# The conductance floor of a film that conducts by electrons and holes

A gate that removes electrons from a semiconductor film brings in holes. The sheet conductance therefore has a lowest value that no gate voltage or doping level can undercut. This guide derives that value for a thin channel, oxide or elemental, that meets the premises below. At each **Predict** stop, write down your answer before reading on.

## 1. Premises and conventions

The film has thickness $t$, channel length $L$ and width $W$. The elementary charge is $q>0$, and $E_F$ is the Fermi level on the electron energy scale.

1. **Uniform film.** Thickness, composition and electrostatic potential are uniform at zero drain bias. Gate and dopants shift both band edges together and leave the gap $E_g$ unchanged.
2. **Nondegenerate carriers.** The Fermi level lies many $kT$ inside the gap, so Boltzmann factors replace Fermi factors.
3. **Small drain bias.** The conductance is the limit $V_D\to0$. The contacts have no resistance and keep electrons and holes in equilibrium with the metal.
4. **Fixed mobilities.** $\mu_n$ and $\mu_p$ do not depend on the carrier densities.
5. **Simple confined bands.** Each band has one valley, twofold spin degeneracy and an isotropic parabolic mass, $m_c$ or $m_v$. The film surfaces are hard walls, and the lowest subband of each band is counted.

Confinement makes the carrier density vary across the thickness. Let $N$ and $P$ be the electron and hole numbers per unit film area, and define the thickness averages

$$n=\frac{N}{t},\qquad p=\frac{P}{t}.$$

The sheet conductance is $G=IL/(WV_D)$, where $I$ is the magnitude of the drain current.

## 2. Two carrier types, one conductance

Put the source at $x=0$ and the drain at $x=L$. Drift and diffusion together give the current densities

$$J_n=n\mu_n\frac{dE_{Fn}}{dx},\qquad J_p=p\mu_p\frac{dE_{Fp}}{dx},$$

where $E_{Fn}$ and $E_{Fp}$ are the quasi-Fermi levels.

**Predict.** A positive drain voltage lowers both levels at the drain by $qV_D$. Do the electron and hole currents add or subtract?

**Check.** They add. Both gradients are negative and both prefactors are positive, so both currents flow from drain to source.

Next, the gradients must be found. Try the solution in which the two levels coincide and fall linearly:

$$\frac{dE_{Fn}}{dx}=\frac{dE_{Fp}}{dx}=-\frac{qV_D}{L}.$$

It satisfies the contact conditions. Coinciding levels mean that recombination balances generation, so each current must be constant along the channel. The bias changes $n$ and $p$ by amounts of order $V_D$. Multiplied by a gradient that is itself of order $V_D$, these changes affect the current at order $V_D^2$. To first order the equilibrium densities remain in the prefactors, and both currents are indeed constant.

Multiplying the total current density by the cross-section $Wt$ gives $I=Wt\,q(n\mu_n+p\mu_p)V_D/L$, hence

$$G=qt\,(n\mu_n+p\mu_p). \tag{1}$$

**Predict.** If $n$ and $p$ were independent, what would be the smallest value of (1)?

**Check.** Zero, with both densities at zero. A positive floor needs a relation that prevents both from vanishing. That relation comes from the shared Fermi level.

## 3. The relation between the two densities

Count the electron states first. An in-plane state occupies the area $(2\pi)^2$ in wave-vector space per unit film area. With two spins, the number of states per area up to the energy $\varepsilon=\hbar^2k^2/(2m_c)$ above the subband edge is

$$2\,\frac{\pi k^2}{(2\pi)^2}=\frac{m_c\,\varepsilon}{\pi\hbar^2}.$$

Its derivative, the density of states, is the constant $m_c/(\pi\hbar^2)$.

Let $E_c$ be the lowest electron subband edge. The Boltzmann occupation gives

$$N=\frac{m_c}{\pi\hbar^2}\int_0^\infty e^{-(E_c+\varepsilon-E_F)/kT}\,d\varepsilon
=N_c\,e^{-(E_c-E_F)/kT},\qquad N_c=\frac{m_c kT}{\pi\hbar^2}.$$

The same count for holes, with energy measured downward from the highest hole subband edge $E_v$, gives

$$P=N_v\,e^{-(E_F-E_v)/kT},\qquad N_v=\frac{m_v kT}{\pi\hbar^2}.$$

**Predict.** Raising $E_F$ increases $N$ and reduces $P$. Which combination stays fixed?

**Check.** The product, because $E_F$ cancels in the exponent. With $E_g=E_c-E_v$,

$$NP=N_cN_v\,e^{-E_g/kT}.$$

Dividing by $t^2$ gives the mass-action law

$$np=n_i^2,\qquad
n_i=\frac{\sqrt{N_cN_v}}{t}\,e^{-E_g/(2kT)}. \tag{2}$$

Here $n_i$ is the value that both densities take when they are equal. Neither a rigid gate-induced shift nor the dopant charge appears in (2).

## 4. The floor

Equation (2) leaves one free density. Insert $p=n_i^2/n$ into (1):

$$\frac{G}{qt}=n\mu_n+\frac{n_i^2\mu_p}{n}.$$

**Predict.** One term grows with $n$ and the other falls. Is the minimum at the intrinsic point $n=p$, or elsewhere?

**Check.** Complete the square. Since $\sqrt{n\mu_n}\sqrt{p\mu_p}=n_i\sqrt{\mu_n\mu_p}$,

$$n\mu_n+p\mu_p
=\left(\sqrt{n\mu_n}-\sqrt{p\mu_p}\right)^2+2n_i\sqrt{\mu_n\mu_p}.$$

The square cannot be negative. Therefore

$$\boxed{G\ge G_{\min}=2qt\,n_i\sqrt{\mu_n\mu_p}} \tag{3}$$

and equality requires the square to vanish:

$$n\mu_n=p\mu_p,\qquad\text{that is,}\qquad \frac np=\frac{\mu_p}{\mu_n}. \tag{4}$$

At the floor, electrons and holes carry equal currents. The less mobile carrier must be the more numerous one. The minimum coincides with the intrinsic point when the mobilities are equal.

Combining (4) with $np=n_i^2$ gives the two densities:

$$n=n_i\sqrt{\frac{\mu_p}{\mu_n}},\qquad p=n_i\sqrt{\frac{\mu_n}{\mu_p}}. \tag{5}$$

### The shape around the minimum

Equation (2) permits the substitution $n=n_ie^u$, $p=n_ie^{-u}$. A change of $E_F$ by $kT$, relative to the bands, changes $u$ by 1. Let $u_0=\tfrac12\ln(\mu_p/\mu_n)$ be the value of $u$ at the floor. Then

$$\mu_ne^u+\mu_pe^{-u}
=\sqrt{\mu_n\mu_p}\left(e^{u-u_0}+e^{-(u-u_0)}\right),$$

and (1) becomes

$$\frac{G}{G_{\min}}=\cosh(u-u_0). \tag{6}$$

**Predict.** What does (6) say about a film whose gate cannot bring $u$ to $u_0$?

**Check.** Its conductance stays above the floor, because $\cosh$ exceeds 1 away from zero argument. Within the premises, (3) is a bound for every gate voltage and doping level, and a film reaches it when gate and dopants together set $u=u_0$.

At the intrinsic point, $u=0$, equation (1) gives

$$\frac{G(n=p)}{G_{\min}}=\frac{\mu_n+\mu_p}{2\sqrt{\mu_n\mu_p}}. \tag{7}$$

## 5. Where the Fermi level must sit

Insert the expressions for $N$ and $P$ into $N\mu_n=P\mu_p$:

$$N_c\mu_n e^{-(E_c-E_F)/kT}=N_v\mu_p e^{-(E_F-E_v)/kT}.$$

Take logarithms and use $N_v/N_c=m_v/m_c$:

$$E_F-\frac{E_c+E_v}{2}=\frac{kT}{2}\ln\frac{m_v\mu_p}{m_c\mu_n}. \tag{8}$$

**Predict.** If holes are both heavier and more mobile than electrons, on which side of midgap does the floor lie?

**Check.** On the conduction-band side. The logarithm is positive: the smaller electron density of states and the smaller electron mobility both require a higher Fermi level to balance the currents.

By (5), the floor also requires the net electron excess per area

$$N-P=t\,n_i\,\frac{\mu_p-\mu_n}{\sqrt{\mu_n\mu_p}}.$$

Gate charge and fixed charge together must supply $+q(N-P)$ per area to compensate it.

## 6. Gap, temperature and thickness

Put (2) into (3):

$$G_{\min}=\frac{2q\,kT\sqrt{m_cm_v}}{\pi\hbar^2}\,
\sqrt{\mu_n\mu_p}\;e^{-E_g/(2kT)}. \tag{9}$$

At fixed temperature, masses and mobilities, the floor is proportional to $e^{-E_g/(2kT)}$. The factor 2 in the exponent arises because the gap fixes the product $np$, while the conductance contains its square root.

**Predict.** Suppose that $E_g$ and the mobilities do not vary with temperature. Does a plot of $\ln G_{\min}$ against $1/(kT)$ have the slope $-E_g/2$?

**Check.** The prefactor also contributes. With $\beta=1/(kT)$, equation (9) reads $\ln G_{\min}=\text{const}-\ln\beta-\beta E_g/2$. The apparent activation energy is

$$E_a=-\frac{d\ln G_{\min}}{d\beta}=\frac{E_g}{2}+kT. \tag{10}$$

Now consider the thickness. The explicit $t$ in (3) cancels against the $1/t$ in $n_i$, so $t$ enters (9) through the gap. Between hard walls, the lowest envelope function is $\sin(\pi z/t)$. Applying $-(\hbar^2/2m)\,d^2/dz^2$ to it gives the energy $\pi^2\hbar^2/(2mt^2)$. Confinement raises the electron edge and lowers the hole edge by this amount, each with its own mass. If $E_{g0}$ is the gap without confinement,

$$E_g=E_{g0}+\Delta,\qquad
\Delta=\frac{\pi^2\hbar^2}{2t^2}\left(\frac1{m_c}+\frac1{m_v}\right). \tag{11}$$

**Predict.** Does a slightly thicker film have a higher or a lower floor?

**Check.** Higher, because its gap is smaller. Since $\Delta\propto t^{-2}$, we have $d\Delta/d\ln t=-2\Delta$. At fixed masses, mobilities and $E_{g0}$,

$$\frac{d\ln G_{\min}}{d\ln t}=-\frac{1}{2kT}\frac{d\Delta}{d\ln t}=\frac{\Delta}{kT}. \tag{12}$$

## 7. Illustration: a model tellurium channel

Take a tellurium film of thickness 5 nm at 200 K. The material parameters are assumed, so the results belong to this model film:

| Assumed parameter | Value |
|---|---|
| Gap without confinement, $E_{g0}$ | 0.35 eV |
| Electron mass, $m_c$ | 0.1 free-electron masses |
| Hole mass, $m_v$ | 0.2 free-electron masses |
| Electron mobility, $\mu_n$ | 100 cm²/(V s) |
| Hole mobility, $\mu_p$ | 400 cm²/(V s) |

**Step 1: the gap.** Equation (11) gives a widening $\Delta$ of 0.226 eV and a confined gap $E_g$ of 0.576 eV. The thermal energy $kT$ is 17.2 meV.

**Step 2: the intrinsic density.** The effective sheet densities of states are $N_c$ = 7.20 × 10¹¹ cm⁻² and $N_v$ = 1.44 × 10¹² cm⁻². Equation (2) then gives $n_i$ = 1.14 × 10¹¹ cm⁻³, or a sheet density $tn_i$ of 5.69 × 10⁴ cm⁻². These densities are thermal averages.

**Predict.** The assumed holes are more mobile than the electrons. Which carrier is more numerous at the floor?

**Step 3: the floor.** Electrons are, by the ratio $n/p$ = 4. Equation (5) gives $N$ = 1.14 × 10⁵ cm⁻² and $P$ = 2.85 × 10⁴ cm⁻². Equation (3) gives

**$G_{\min}$ = 3.65 × 10⁻¹² S per square.**

At the intrinsic point the conductance is 1.25 times this value, in accordance with (7). Equation (8) places the Fermi level 17.9 meV above midgap at the floor.

The electron and hole contributions cross directly below the minimum of the total conductance, where each supplies half of $G_{\min}$. The curves show the sheet conductance of the model film, divided by $G_{\min}$, as the Fermi level moves relative to midgap at a fixed temperature of 200 K and thickness of 5 nm. On either side of the minimum, one carrier's contribution grows by more than the other's falls, so the total rises above the floor.

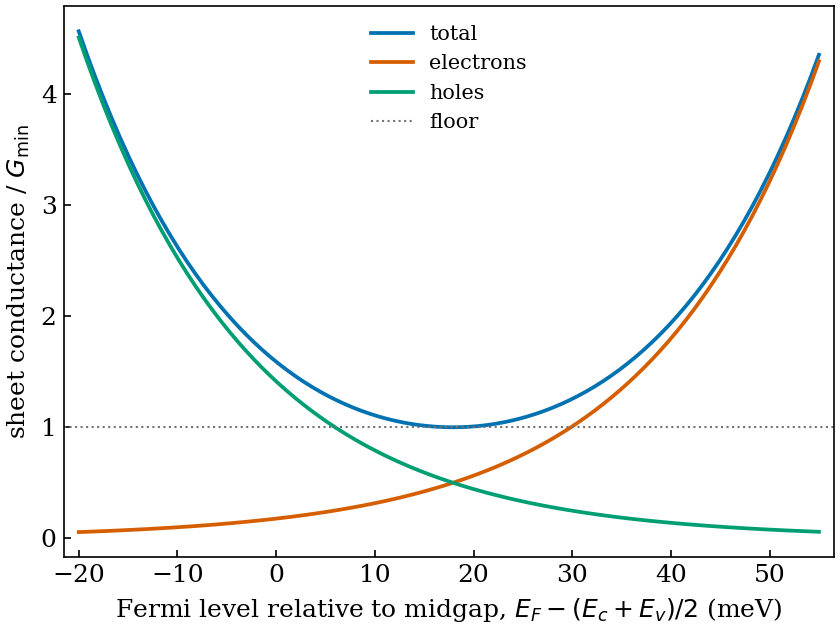

**Step 4: the premises.** At the floor, the Boltzmann factors at the band edges are $N/N_c$ = 1.58 × 10⁻⁷ and $P/N_v$ = 1.98 × 10⁻⁸. Both are far below 1, so the carriers are nondegenerate. The second hard-wall level lies three times the lowest confinement energy above the first. The resulting population ratio of second to first subband is 4.26 × 10⁻¹² for electrons and 2.06 × 10⁻⁶ for holes, which supports counting one subband per band.

**Step 5: the effect of confinement.** The widening reduces the factor $e^{-E_g/(2kT)}$ by a factor of 696. The apparent activation energy from (10) is 0.305 eV. By (12), the local thickness exponent $d\ln G_{\min}/d\ln t$ is 13.1: in this model film, the floor responds to a small relative change of thickness with a relative change larger by that factor.